Office hours: a rotating wafer in an exponentially depleting stream

Student: A GaSb film grows on a 75 mm wafer at low flow, and the depletion length is L = 60 mm. If the wafer spins about its centre, each off-centre point visits the rich and the lean side equally. Why doesn't the film come out flat?

Lecturer: Let x be the distance downstream from the wafer centre. The premise is a static growth rate

G_s(x) = G_centre exp(−x/L),

the same at every position across the flow and unchanged by the rotation. With R the wafer radius, the upstream edge point, x = −R, grows 86.8 % faster than the centre. The downstream edge point, x = +R, grows 46.5 % slower. The gain exceeds the loss, so the two don't cancel.

Student: That compares two points. What does a full turn give?

Lecturer: The claim is

G(r) = G_centre I0(r/L),

where r is the distance from the centre, G(r) the time-averaged rate and I0 the modified Bessel function of the first kind and order zero. Define the edge excess as G(R)/G_centre − 1. It is I0(R/L) − 1, which tends to R²/(4L²) for R much less than L.

Student: Prove it. And I'd like a second proof that doesn't repeat the first.

FIRST ROUTE: AVERAGE THE POWERS OF THE COSINE

Lecturer: At constant angular speed ω, a point at radius r has the angle θ = θ₀ + ωt from the downstream direction, so x = r cos θ. Equal times cover equal angles. Write s = r/L, and let ⟨…⟩ be the mean over θ from 0 to 2π. Over one turn

G(r)/G_centre = ⟨exp(−s cos θ)⟩.

Student: Where did the speed go?

Lecturer: The time average is (ω/2π) ∫ G_s dt over one period 2π/ω. Since dt = dθ/ω, the speed cancels. Now expand the exponential:

⟨exp(−s cos θ)⟩ = Σ (−s)ⁿ ⟨cosⁿ θ⟩ / n!, n = 0, 1, 2, …

The series converges uniformly in θ because |cos θ| ≤ 1, so it may be averaged term by term.

Student: And the averages of the powers?

Lecturer: Put cos θ = (e^(iθ) + e^(−iθ))/2 and multiply out. A term e^(imθ) with a nonzero integer m averages to zero, so the constant term survives. An odd power has none. For n = 2k, the constant term takes k factors of each kind:

⟨cos^(2k) θ⟩ = (2k)! / [4^k (k!)²].

The factor (2k)! cancels the one in the exponential series, which leaves

G(r)/G_centre = Σ (s/2)^(2k) / (k!)², k = 0, 1, 2, …

This is the power series of I0(s).

Student: So rotation does remove the linear slope.

Lecturer: Yes, that is the vanishing n = 1 term. The n = 2 term is s²⟨cos² θ⟩/2 = s²/4. With u = R²/(4L²), the series at the edge reads

I0(R/L) − 1 = u + u²/4 + u³/36 + …

Divide by u and let u go to zero: the ratio tends to 1. That proves the small-wafer form.

SECOND ROUTE: A DIFFERENTIAL EQUATION FOR THE AVERAGE

Student: Now the other proof, without that series.

Lecturer: Let f(x, y) = exp(−x/L), with y the coordinate across the flow. Two derivatives in x give a factor 1/L², and the derivatives in y vanish:

∂²f/∂x² + ∂²f/∂y² = f/L².

Student: Isn't that a diffusion equation? We never said anything about diffusion.

Lecturer: It is an identity of the exponential, obtained by differentiation alone. In polar coordinates it becomes

∂²f/∂r² + (1/r) ∂f/∂r + (1/r²) ∂²f/∂θ² = f/L².

Average this over θ at fixed r, and call the average g(r) = ⟨f⟩. The function is smooth, so the r derivatives can be taken outside the average. The angular term gives the difference of ∂f/∂θ between θ = 2π and θ = 0, which is zero because f is periodic. Hence

g″ + g′/r = g/L².

Student: A second-order equation has two solutions. Which one do you keep?

Lecturer: In the variable r/L this is the modified Bessel equation of order zero, so

g(r) = A I0(r/L) + B K0(r/L),

where K0 is the modified Bessel function of the second kind. K0 diverges at r = 0, whereas g(0) = f(0, 0) = 1. Therefore B = 0. Since I0(0) = 1, A = 1. Again G(r) = G_centre I0(r/L).

Student: Can this route give the edge excess without expanding I0?

Lecturer: Yes. Multiply the equation by r, so that its left side becomes (r g′)′, and integrate from the centre:

r g′(r) = (1/L²) ∫ g(ρ) ρ dρ, ρ from 0 to r.

The average of a positive function is positive, so g′ > 0 for r > 0, and g rises from 1. Inside the integral, g(ρ) lies between 1 and g(r). This gives two inequalities:

g′ ≥ r/(2L²) and g′/g ≤ r/(2L²).

Integrate both from 0 to R:

1 + u ≤ g(R) ≤ exp(u), with u = R²/(4L²).

The edge excess lies between u and exp(u) − 1. Both bounds divided by u tend to 1 as u goes to zero, so the excess tends to R²/(4L²).

NUMBERS FOR THIS WAFER

Student: Put in our wafer.

Lecturer: R = 37.5 mm, so R/L = 0.625 and I0(R/L) = 1.1001. The edge excess is 10.01 %, and R²/(4L²) gives 9.766 %. If the centre receives 1000 nm in a whole number of turns, the edge receives 1100.1 nm.

Compare the static rate along the flow with the time-averaged rate along a diameter of the spinning wafer, both divided by G_centre and plotted for L = 60 mm, with r = |x| in the average. The static rate falls all the way downstream, whereas the averaged rate is symmetric and rises from the centre towards both edges. Rotation has removed the slope but left a shallow bowl above the flat line.

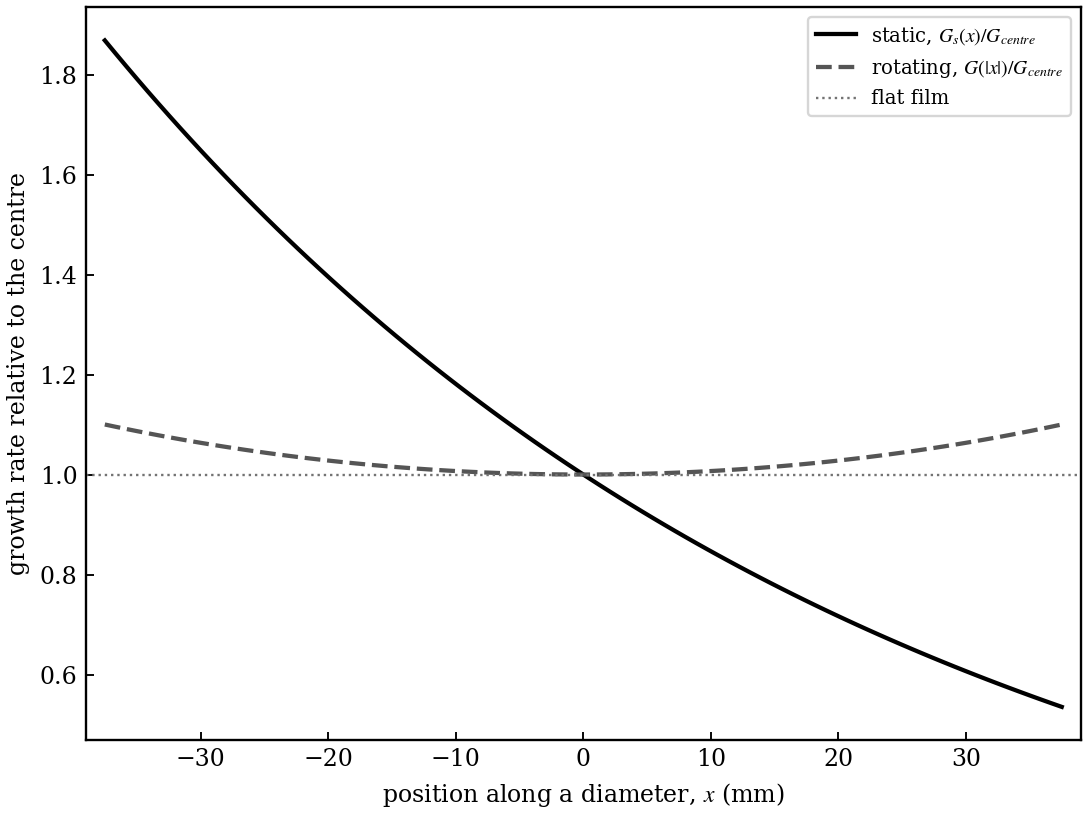

Student: My run won't stop after a whole number of turns.

Lecturer: Suppose it makes N whole turns plus part of another. The part carries a fraction of the time smaller than 1/(N + 1). Its mean relative rate and I0(s) both lie between exp(−s) and exp(s), so they differ by at most 2 sinh s. The error in G(r)/G_centre is therefore below 2 sinh(s)/(N + 1). For N = 600 at the edge, this bound is 0.222 % of the centre rate.

Student: Suppose I want an edge excess of 2 %. Would spinning faster get me there?

Lecturer: Not under these premises, because the whole-turn average doesn't contain ω. L has to change. Solving I0(R/L) = 1 + e for the wanted excess e gives L = 132.9 mm. The quadratic form gives L = R/(2√e) = 132.6 mm. The latter is the smaller because the quadratic form leaves out positive terms of the excess.

WHAT EACH ROUTE ASSUMES

Student: If both proofs start from the same exponential, are their assumptions really different?

Lecturer: They share four premises. The static rate field is steady and isn't altered by rotation. The rotation axis passes through the wafer centre. The angular speed is constant. The average covers whole turns. Beyond these, each route uses something different.

The first route uses the rate on the circle of radius r, written as a power series in x. The exponential enters through its coefficients. If the static rate is instead G_centre Σ c_n xⁿ, with c_0 = 1 and absolute convergence for |x| ≤ r, the same averages give

G(r) = G_centre Σ c_(2k) (2k)! r^(2k) / [4^k (k!)²].

The odd coefficients drop out, whatever their values.

The second route uses the field over the whole disc out to r. It needs a smooth field that obeys ∂²f/∂x² + ∂²f/∂y² = f/L² and equals 1 at the centre. It doesn't need the field to be exp(−x/L).

Student: Name another field that qualifies.

Lecturer: Take cosh(x/L). It satisfies the same equation and equals 1 at the centre, so its rotational average is also I0(r/L). An exponential whose direction of decay is turned by a fixed angle β in the wafer plane, exp[−(x cos β + y sin β)/L], qualifies too.

Student: Then a measured I0 profile on a rotated wafer wouldn't tell me which static field produced it.

Lecturer: Correct. Those three static fields differ, and their rotated profiles are identical. The profile gives L if the exponential form is a premise, but it can't establish that form.